\section*{Static correlation in the RPA: limits and scaling for a twisted double bond}

\subsection*{1. Model and conventions}

Two electrons occupy two real orthonormal orbitals $a$, $b$ on sites that a symmetry exchanges. For twisted ethylene they stand for the carbon $p$ orbitals of the $\pi$ bond, for stretched H$_2$ for the two $s$ orbitals. The temperature is zero, and the nuclei are clamped until Section 10. Coulomb integrals are written
\begin{equation}
(ij|kl)=\frac{e^2}{4\pi\varepsilon_0}\iint
\frac{i(\mathbf r)j(\mathbf r)\,k(\mathbf r')l(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
Assume zero differential overlap: integrals containing the product $ab$ are dropped. This leaves $U=(aa|aa)=(bb|bb)$ and $V=(aa|bb)$, with $U>V>0$. Each site has a core of charge $+e$, whose interactions with an electron and with the core on the other site are taken as $-V$ and $+V$. With the on-site orbital energy set to zero,
\begin{equation}
H=T+U(n_{a\uparrow}n_{a\downarrow}+n_{b\uparrow}n_{b\downarrow})+V(n_a-1)(n_b-1),
\qquad
T=-t\sum_\sigma\bigl(a^\dagger_\sigma b_\sigma+b^\dagger_\sigma a_\sigma\bigr).
\end{equation}
The phase of $b$ is chosen so that $t\ge0$. The eigenorbitals of $T$ are $g=(a+b)/\sqrt2$ and $u=(a-b)/\sqrt2$. Their product is $gu=(a^2-b^2)/2$, so
\begin{equation}
K\equiv(gu|gu)=\tfrac12(U-V).
\end{equation}
The charge imbalance $D=(n_a-n_b)/2$ is $0$ on covalent and $\pm1$ on ionic configurations, and $\langle D^2\rangle$ is the ionic weight. For two electrons the interaction equals $(U-V)D^2$. With a coupling constant $0\le\lambda\le1$,
\begin{equation}\label{eq:H}
H_\lambda=T+2\lambda K D^2 .
\end{equation}
By symmetry the ground state has $\langle n_a\rangle=\langle n_b\rangle=1$ at every $\lambda$, so no potential is needed to hold the site densities fixed. The Kohn--Sham Hamiltonian is therefore $T$, with gap $\Delta=2t$. Values at $\Delta=0$ mean limits $\Delta\to0^+$.

The determinant $|g^2\rangle$ has $\langle T\rangle=-\Delta$ and $\langle D^2\rangle=1/2$. Its energy is the restricted Hartree--Fock (RHF) energy
\begin{equation}\label{eq:E0}
E_0=K-\Delta ,
\end{equation}
and correlation energies are measured from $E_0$.

Full configuration interaction (FCI, label F) diagonalises \eqref{eq:H}. The triplet lies at $0$ and the antisymmetric ionic singlet at $2\lambda K$. The covalent singlet, with diagonal element $0$, couples through $-\Delta$ to the symmetric ionic singlet, with diagonal element $2\lambda K$. The lower root $\lambda K-\sqrt{\lambda^2K^2+\Delta^2}$ is the ground-state energy. At $\lambda=1$,
\begin{equation}\label{eq:F}
E^{\rm F}=K-\sqrt{K^2+\Delta^2},\qquad
E_c^{\rm F}=\Delta-\sqrt{\Delta^2+K^2}.
\end{equation}
As $\Delta\to0$, $E^{\rm F}\to0$ while $E_0\to K$. This RHF error is the static correlation energy to be recovered: an ionic weight of $1/2$ at a cost of $U-V$.

\subsection*{2. The RPA correlation energy}

RPA here means the direct random-phase approximation, with the Hartree kernel and no exchange kernel. Frequencies are measured as energies. The operator $D$ connects $|g^2\rangle$ to the singlet excitation $g\to u$, of energy $\Delta$, with squared matrix element $1/2$. The Hartree energy of an imbalance is $2\lambda K\langle D\rangle^2$, and its second derivative $4\lambda K$ is the kernel. On the imaginary axis the response functions of $D$ are
\begin{equation}
\chi_0(i\omega)=-\frac{\Delta}{\omega^2+\Delta^2},\qquad
\chi_\lambda(i\omega)=\frac{\chi_0}{1-4\lambda K\chi_0}
=-\frac{\Delta}{\omega^2+\Omega_\lambda^2},
\end{equation}
with $\Omega_\lambda^2=\Delta(\Delta+4\lambda K)$. The zero-temperature fluctuation--dissipation theorem gives
\begin{equation}\label{eq:D2}
\langle D^2\rangle_\lambda=-\frac1\pi\int_0^\infty\chi_\lambda(i\omega)\,d\omega
=\frac{\Delta}{2\Omega_\lambda}.
\end{equation}
The Hellmann--Feynman theorem applied to \eqref{eq:H} gives the adiabatic connection
\begin{equation}\label{eq:AC}
E_c=\int_0^1W_\lambda\,d\lambda,\qquad
W_\lambda=2{K}\Bigl(\langle D^2\rangle_\lambda-\tfrac12\Bigr).
\end{equation}
Insert \eqref{eq:D2}, note that $d\Omega_\lambda/d\lambda=2\Delta K/\Omega_\lambda$, and write $\Omega=\Omega_1$:
\begin{equation}\label{eq:Ec}
E_c=\tfrac12(\Omega-\Delta)-K
=\tfrac12\Bigl[\sqrt{\Delta(\Delta+4{K})}-\Delta-2{K}\Bigr].
\end{equation}
The RPA total energy is $E^{\rm RPA}=E_0+E_c$.

\subsection*{3. Dimensional analysis}

The three energies $t$, $U$, $V$ enter \eqref{eq:H} through the two combinations $\Delta$ and $K$. Every energy is then $K$ times a function of the single ratio
\begin{equation}
x=\Delta/K .
\end{equation}
Write $E_c=Kf(x)$ and $E_c^{\rm F}=Kf_{\rm F}(x)$, where
\begin{equation}\label{eq:f}
f=\tfrac12\Bigl[\sqrt{x(x+4)}-x-2\Bigr],\qquad
f_{\rm F}=x-\sqrt{x^2+1}.
\end{equation}
The total energies are $K\epsilon$ and $K\epsilon_{\rm F}$, with $\epsilon=1-x+f$ and $\epsilon_{\rm F}=1-x+f_{\rm F}$. Large gap and weak interaction are the same limit, as are small gap and strong interaction.

Let $y=-f$ and $y_{\rm F}=-f_{\rm F}$ be the correlation energies as fractions of $-K$. Squaring removes the roots in \eqref{eq:f}:
\begin{equation}\label{eq:y}
x=\frac{(1-y)^2}{y},\qquad x=\frac{1-y_{\rm F}^2}{2y_{\rm F}} .
\end{equation}
Both right-hand sides decrease from $\infty$ to $0$ on the interval $(0,1]$. Both fractions therefore fall monotonically from $1$ to $0$ as $x$ grows, and $-K\le E_c<0$. The two limits do not commute for the ratio $E_c/K$: it tends to $-1$ for $\Delta\to0$ at fixed $K$, and to $0$ for $K\to0$ at fixed $\Delta$.

\subsection*{4. Large gap, $x\gg1$}

Expand $\sqrt{1+4/x}$ and $\sqrt{1+1/x^2}$ binomially:
\begin{align}
E_c&=-\frac{K^2}{\Delta}+\frac{2{K}^3}{\Delta^2}-\frac{5K^4}{\Delta^3}+O(Kx^{-4}),\label{eq:large}\\
E_c^{\rm F}&=-\frac{K^2}{2\Delta}+\frac{K^4}{8\Delta^3}+O(Kx^{-5}).
\end{align}
The RPA overcorrelates by the factor $E_c/E_c^{\rm F}=2-4/x+O(x^{-2})$.

The limit of this factor follows from counting spins. For occupied spin orbitals $i,j$ and empty ones $m,n$, the second-order energy is
\begin{equation}
E^{(2)}=-\frac12\sum_{ijmn}\frac{(im|jn)^2-(im|jn)(in|jm)}{2\Delta}.
\end{equation}
The direct term has four spin assignments and gives $-K^2/\Delta$, the first term of \eqref{eq:large}. The exchange term has two, both with parallel spins, and gives $+K^2/(2\Delta)$. Their sum is the FCI coefficient; the RPA retains the direct term and omits the exchange term.

The square root in $f$ has a branch point at $x=-4$, so the ring series \eqref{eq:large} converges for $x>4$ and diverges for $x<4$. The FCI branch points are $x=\pm i$, which puts the corresponding boundary at $x=1$. The ring term of order $n\ge2$ scales as $K^n/\Delta^{n-1}$. Each such term diverges as the gap closes, while the sum \eqref{eq:Ec} stays bounded by $K$.

\subsection*{5. Small gap, $x\ll1$}

Write $f=-1-x/2+\sqrt x\,\sqrt{1+x/4}$ and expand, which converges for $x<4$. The FCI expansion converges for $x<1$. The results are
\begin{align}
E_c&=-K+\sqrt{\Delta K}-\frac{\Delta}{2}+\frac{\Delta^{3/2}}{8K^{1/2}}+O(Kx^{5/2}),\label{eq:small}\\
E_c^{\rm F}&=-K+\Delta-\frac{\Delta^2}{2{K}}+O(Kx^4).
\end{align}
The leading term $-K=-(U-V)/2$ cancels the RHF error, so the RPA reaches the FCI energy at $\Delta=0$. The two approach this value from opposite sides. Adding \eqref{eq:E0},
\begin{equation}\label{eq:tot}
E^{\rm RPA}=\sqrt{\Delta K}-\tfrac32\Delta+O(Kx^{3/2}),\qquad
E^{\rm F}=-\frac{\Delta^2}{2{K}}+O(Kx^4).
\end{equation}
In FCI the terms linear in $\Delta$ cancel and an attraction of second order remains. In the RPA the positive remainder $\sqrt{\Delta K}$ dominates. If $x\to0$ is reached by $K\to\infty$ at fixed $\Delta$, the ratio $E_c/E_c^{\rm F}$ tends to $1$, but the absolute error grows as $K^{1/2}$.

The inequalities $\sqrt x\le\sqrt{x+x^2/4}\le\sqrt x+x/2$ bound the remainder at every gap:
\begin{equation}
\sqrt{\Delta K}-\tfrac12\Delta\;\le\;E_c+K\;\le\;\sqrt{\Delta K}.
\end{equation}
To bring the correlation energy within $\eta K$ of $-K$, with $0<\eta<1$, requires $y\ge1-\eta$. By \eqref{eq:y} this means
\begin{equation}\label{eq:tol}
x\le\frac{\eta^2}{1-\eta}\quad\text{(RPA)},\qquad
x\le\frac{\eta(2-\eta)}{2(1-\eta)}\quad\text{(FCI)}.
\end{equation}
For small $\eta$ the RPA window is quadratic in the tolerance and the FCI window is linear.

\subsection*{6. Origin of the square root}

The integrands in \eqref{eq:AC} depend on $\lambda$ and $x$ through $\lambda/x$:
\begin{equation}
\frac{W_\lambda}{K}=\frac{1}{\sqrt{1+4\lambda/x}}-1,\qquad
\frac{W^{\rm F}_\lambda}{K}=-\frac{\lambda}{\sqrt{x^2+\lambda^2}} .
\end{equation}
Both fall from $0$ towards $-1$. They pass $-1/2$ at $\lambda=3x/4$ and $\lambda=x/\sqrt3$ respectively. For $x\ll1$ each has a boundary layer of width of order $x$, followed by a plateau that supplies the energy $-K$.

The tails for $\lambda\gg x$ differ:
\begin{equation}
1+\frac{W_\lambda}{K}\simeq\frac12\sqrt{\frac x\lambda},\qquad
1+\frac{W^{\rm F}_\lambda}{K}\simeq\frac{x^2}{2\lambda^2}.
\end{equation}
The FCI tail is integrable at large $\lambda$, and $\int_0^\infty(1+W^{\rm F}_\lambda/K)\,d\lambda=x$: its remainder comes from the boundary layer. The RPA tail integrates over $0<\lambda<1$ to $\sqrt x$: its remainder comes from the whole coupling range.

At $\lambda=1$ the ionic weights are
\begin{equation}\label{eq:ion}
\langle D^2\rangle=\frac12\sqrt{\frac{x}{x+4}}\simeq\frac{\sqrt x}{4},\qquad
\langle D^2\rangle^{\rm F}=\frac12\Bigl(1-\frac1{\sqrt{1+x^2}}\Bigr)\simeq\frac{x^2}{4}.
\end{equation}
The poles of the response functions differ as well. In FCI, $D$ takes the ground state to the antisymmetric ionic singlet, so the pole lies at $\Omega^{\rm F}=K+\sqrt{K^2+\Delta^2}\to2{K}$. The RPA pole goes soft, $\Omega\simeq2\sqrt{\Delta K}\to0$. By \eqref{eq:Ec}, the leading remainder $\sqrt{\Delta K}$ is the zero-point energy $\Omega/2$ of this soft mode.

\subsection*{7. The bump and the crossovers}

With \eqref{eq:y} the RPA total energy becomes rational in $y$:
\begin{equation}
\epsilon=3-2y-\frac1y=\frac{(1-y)(2y-1)}{y}.
\end{equation}
This function is concave in $y$, and its derivative $-2+1/y^2$ vanishes at $y=1/\sqrt2$. At fixed $K$ the energy thus has a single maximum, the bump, with
\begin{equation}\label{eq:bump}
x_b=\frac3{\sqrt2}-2=0.121,\qquad
\epsilon_b=3-2\sqrt2=0.172.
\end{equation}
Its height $E_b=\epsilon_bK$ does not depend on how the gap varies with geometry. The two RPA terms shown in \eqref{eq:tot} would by themselves give a maximum of $1/6$ at $x=1/9$, so the bump arises from their competition.

The factored form vanishes at $y=1/2$, which is $x=1/2$. The RPA energy lies above its zero-gap limit for $0<x<1/2$ and below it for $x>1/2$. The FCI energy $\epsilon_{\rm F}=1-\sqrt{1+x^2}$ decreases monotonically and has no bump.

For the sign of the error, compare the two gaps in \eqref{eq:y} at a common fraction $y$:
\begin{equation}
\frac{(1-y)^2}{y}-\frac{1-y^2}{2y}=\frac{(1-y)(1-3y)}{2y}.
\end{equation}
The curves cross at $y=1/3$, which is $x=4/3$, where $E_c=E_c^{\rm F}=-K/3$. The RPA undercorrelates for $0<x<4/3$ and overcorrelates for $x>4/3$.

The RPA has four crossovers in order of increasing gap: the top of the bump at $x_b$, the end of the repulsive region at $x=1/2$, the sign change of the error at $x=4/3$, and the onset of convergence of the ring series at $x=4$.

\subsection*{8. From gap to geometry}

\paragraph{Twisting.} Let $\theta$ be the angle between the two CH$_2$ planes and $\phi=\theta-\pi/2$ the departure from the perpendicular form. Resolve the $p$ orbital $b$ into components parallel and perpendicular to $a$. For a hopping operator with axial symmetry about the bond, the perpendicular component does not couple, so $t=t_0|\cos\theta|$. Take $U$, $V$ and the energy of the $\sigma$ framework to be independent of $\theta$. Then
\begin{equation}
x=x_0|\sin\phi|,\qquad x_0=\Delta_0/K,\qquad\Delta_0=2t_0 .
\end{equation}
For $|\phi|\ll1$ and $x_0|\phi|\ll1$,
\begin{equation}\label{eq:cusp}
E_0\simeq K-\Delta_0|\phi|,\qquad
E^{\rm F}\simeq-\frac{\Delta_0^2\phi^2}{2{K}},\qquad
E^{\rm RPA}\simeq\sqrt{K\Delta_0|\phi|}-\tfrac32\Delta_0|\phi| .
\end{equation}
At the perpendicular geometry RHF has a kinked maximum and FCI a smooth maximum. The RPA has a cusped minimum, with a restoring torque that diverges as $|\phi|^{-1/2}$.

A crossover at $x_i$ is reached if $x_0\ge x_i$, at $|\sin\phi|=x_i/x_0$. In particular the two bumps lie at $\pm\phi_b$, with $\phi_b=\arcsin(x_b/x_0)$. The RPA torsional curve has three regimes:
\begin{itemize}
\item $x_0<x_b$: the curve is inverted, with its maximum at the planar form.
\item $x_b<x_0<1/2$: both forms are minima, and the perpendicular one is lower.
\item $x_0>1/2$: the planar form is lower, and the perpendicular form is a local minimum of depth $E_b$.
\end{itemize}
For $x_0\gg1$ the well narrows as $\phi_b\simeq x_bK/\Delta_0$ at fixed depth. For $x_0>x_b$, the RPA barrier from the planar form is $K[\epsilon_b-\epsilon(x_0)]$. The RPA barrier minus the FCI barrier $-K\epsilon_{\rm F}(x_0)$ is
\begin{equation}\label{eq:excess}
K\bigl[\epsilon_b+f_{\rm F}(x_0)-f(x_0)\bigr]
=K\Bigl[\epsilon_b+\frac1{2x_0}+O(x_0^{-2})\Bigr],
\end{equation}
where the expansion is for large $x_0$. Strengthening the bond at fixed $K$ therefore leaves a barrier error that tends to $E_b$.

\paragraph{Stretching.} For H$_2$ at large separation $R$, use atomic units, take $V=1/R$, and assume $\Delta=\Delta_1e^{-R/\ell}$ with constant $\Delta_1$, $\ell$ and $U$. Then
\begin{equation}
E_c=-\frac12\Bigl(U-\frac1R\Bigr)+\sqrt{K\Delta_1}\,e^{-R/2\ell}+O(e^{-R/\ell}).
\end{equation}
The first term removes both the constant $U/2$ and the tail $-1/(2R)$ of the RHF energy. The second is a repulsion behind the bump, with decay length $2\ell$. By \eqref{eq:tot} the FCI attraction has the shorter decay length $\ell/2$.

\subsection*{9. A gap that does not close}

Suppose the orbital energies are generated with a fraction $\alpha$ of the nonlocal exchange operator of $|g^2\rangle$. That operator lowers $g$ by $(gg|gg)=(U+V)/2$ and $u$ by $(gu|gu)=(U-V)/2$, so the gap becomes $\Delta+\alpha V$. The orbitals are fixed by symmetry, and $E_0$ is unchanged. Using this gap in \eqref{eq:Ec} introduces a second ratio, $s=\alpha V/K$:
\begin{equation}
E^{\rm RPA}/K=1-x+f(x+s)=\epsilon(x+s)+s .
\end{equation}
At the perpendicular geometry the error is now $K[1+f(s)]$. By \eqref{eq:small} and \eqref{eq:large},
\begin{equation}
1+f(s)=\sqrt s-\frac s2+O(s^{3/2}),\qquad
1+f(s)=1-\frac1s+O(s^{-2})
\end{equation}
for small and large $s$ respectively. The cancellation of the RHF error thus requires the gap in $\chi_0$ to close, and a large shift restores the whole error.

The slope with respect to $x$ at $x=0$ is $\epsilon'(s)$. It is finite for $s>0$, positive for $s<x_b$ and negative for $s>x_b$. The well disappears at
\begin{equation}\label{eq:ab}
\alpha_b=x_bK/V ,
\end{equation}
where $y=1/\sqrt2$. Since $f$ increases monotonically, any shift that removes the well leaves an error of at least $(1-1/\sqrt2)K$ at $\phi=0$.

\subsection*{10. Torsional motion in the cusp}

Return to $\alpha=0$, with $x_0>x_b$, and use $E^{\rm RPA}(\phi)$ as the potential for two rigid CH$_2$ rotors. Each has two hydrogen atoms of mass $m$ at distance $\rho$ from the axis. The reduced moment of inertia is $m\rho^2$, and the kinetic energy is $-B\,d^2/d\phi^2$ with $B=\hbar^2/(2m\rho^2)$.

Balance $B/\phi^2$ against the leading term $\sqrt{K\Delta_0|\phi|}$ of \eqref{eq:cusp}. This gives a quantum width and energy controlled by one further ratio $\beta$:
\begin{equation}\label{eq:q}
\beta=\frac{B\Delta_0^2}{K^3},\qquad
\phi_q=\frac{\beta^{2/5}}{x_0},\qquad
E_q=K\beta^{1/5}.
\end{equation}
The rescaled cusp Hamiltonian is $E_q(-d^2/d\xi^2+|\xi|^{1/2})$ with $\xi=\phi/\phi_q$. For heavy rotors, $\phi_q\ll\phi_b$, the level spacing of the cusp therefore scales as $m^{-1/5}$.

For light rotors, consider a wave function that vanishes for $|\phi|\ge\phi_b$. By Wirtinger's inequality its kinetic energy is at least
\begin{equation}\label{eq:Tmin}
T_{\min}=B\Bigl(\frac{\pi}{2\phi_b}\Bigr)^2 ,
\end{equation}
and the potential is non-negative on its support. If $T_{\min}>E_b$, no state confined between the bumps has a mean energy below their top. For $\phi_b\ll1$ this condition reads $\beta>4x_b^2\epsilon_b/\pi^2$.

\subsection*{11. Numbers for a model of twisted ethylene}

Take the assumed model parameters $U=11$ eV, $V=7$ eV, $t_0=2.5$ eV and $\rho=0.9$ \AA, with $m=1.008$ amu. All values below belong to this model. The scales are $K=2$ eV, $\Delta_0=5$ eV and $x_0=2.50$. Since $1/2<x_0<4$, the planar form is the lower minimum and the ring series diverges at every twist angle.

The table follows from \eqref{eq:E0}, \eqref{eq:F} and \eqref{eq:Ec}, with energies in eV. The first row is the perpendicular form, $\theta=90^\circ$, and the last is the planar form.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$|\phi|$ (deg) & $x$ & $E_0$ & $E^{\rm RPA}$ & $E^{\rm F}$ & $\Omega$\\
\hline
0 & 0 & 2.000 & 0 & 0 & 0\\
1 & 0.044 & 1.913 & 0.289 & -0.002 & 0.840\\
2 & 0.087 & 1.826 & 0.335 & -0.008 & 1.194\\
5 & 0.218 & 1.564 & 0.305 & -0.047 & 1.917\\
10 & 0.434 & 1.132 & 0.085 & -0.180 & 2.775\\
20 & 0.855 & 0.290 & -0.528 & -0.631 & 4.075\\
45 & 1.768 & -1.536 & -2.110 & -2.062 & 6.386\\
90 & 2.500 & -3.000 & -3.469 & -3.385 & 8.062\\
\hline
\end{tabular}
\end{center}

\paragraph{Crossovers.} The bumps \eqref{eq:bump} have height $E_b=0.343$ eV and lie at $\phi_b=2.78^\circ$. The RPA energy returns to zero at $|\phi|=11.5^\circ$ and crosses the FCI curve at $|\phi|=32.2^\circ$. For $\eta=0.1$, the windows \eqref{eq:tol} around the perpendicular form are $|\phi|\le0.255^\circ$ in the RPA and $|\phi|\le2.42^\circ$ in FCI.

The total energy in RHF, the RPA and FCI is plotted against $|\phi|$ for $K=2$ eV and $\Delta_0=5$ eV, with vertical lines at the three crossovers that the model reaches. At the perpendicular form the RPA removes the whole RHF error $K$ and meets FCI, but it leaves this point in a square-root cusp and climbs to the bump at $\phi_b$, while the FCI energy falls smoothly. The RPA curve stays above the FCI curve until $|\phi|=32.2^\circ$ and runs slightly below it at larger twist.

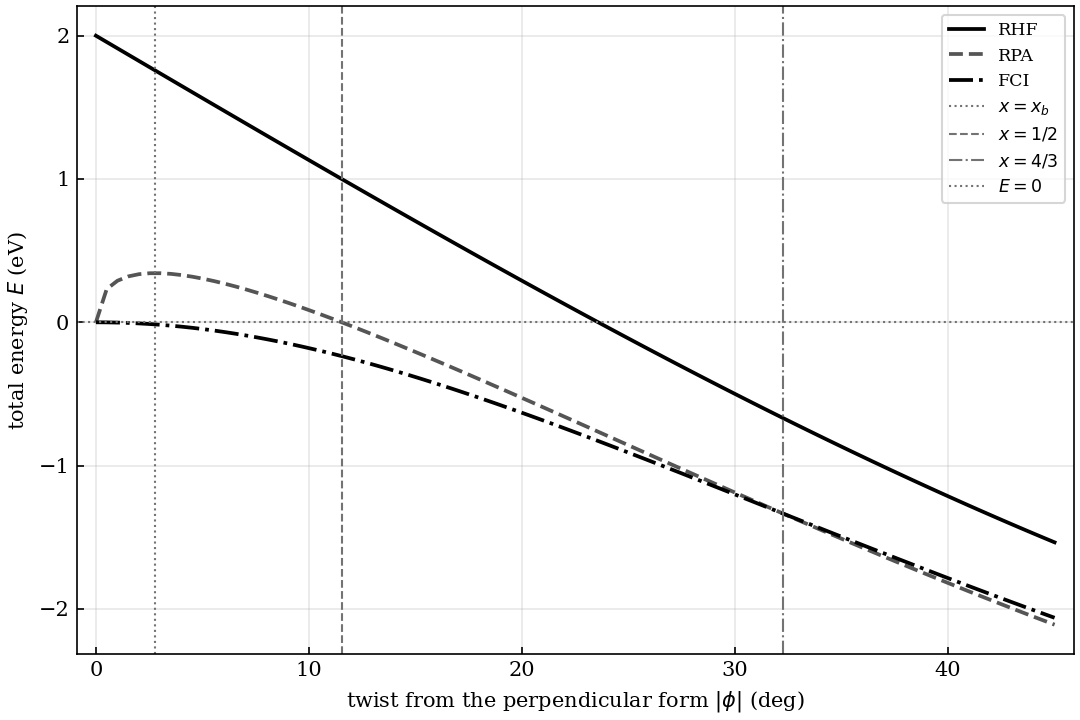

\paragraph{Soft mode.} At $|\phi|=2^\circ$ the ionic weight \eqref{eq:ion} is 7.31\% in the RPA and 0.189\% in FCI. The RPA pole lies at 1.19 eV and the FCI pole at 4.01 eV.

\paragraph{Barrier.} The barrier from the planar form is 5 eV in RHF, 3.81 eV in the RPA and 3.39 eV in FCI. The difference \eqref{eq:excess} is 0.427 eV. Overcorrelation of the planar form contributes 0.084 eV; the larger part is the bump.

\paragraph{Gap shift.} By \eqref{eq:ab} the well disappears at $\alpha_b=0.0347$, where the error at $\phi=0$ is 0.586 eV. With Hartree--Fock orbital energies, $\alpha=1$, that error is 1.62 eV, or 81\% of the RHF error.

\paragraph{Nuclear motion.} The rotor constant is $B=2.56$ meV. The width \eqref{eq:q} is $\phi_q=3.32^\circ$, which exceeds $\phi_b$. The bound \eqref{eq:Tmin} is $T_{\min}=2.68$ eV, or 7.8 times $E_b$. In this model every torsional state confined between the RPA bumps has a mean energy above their top.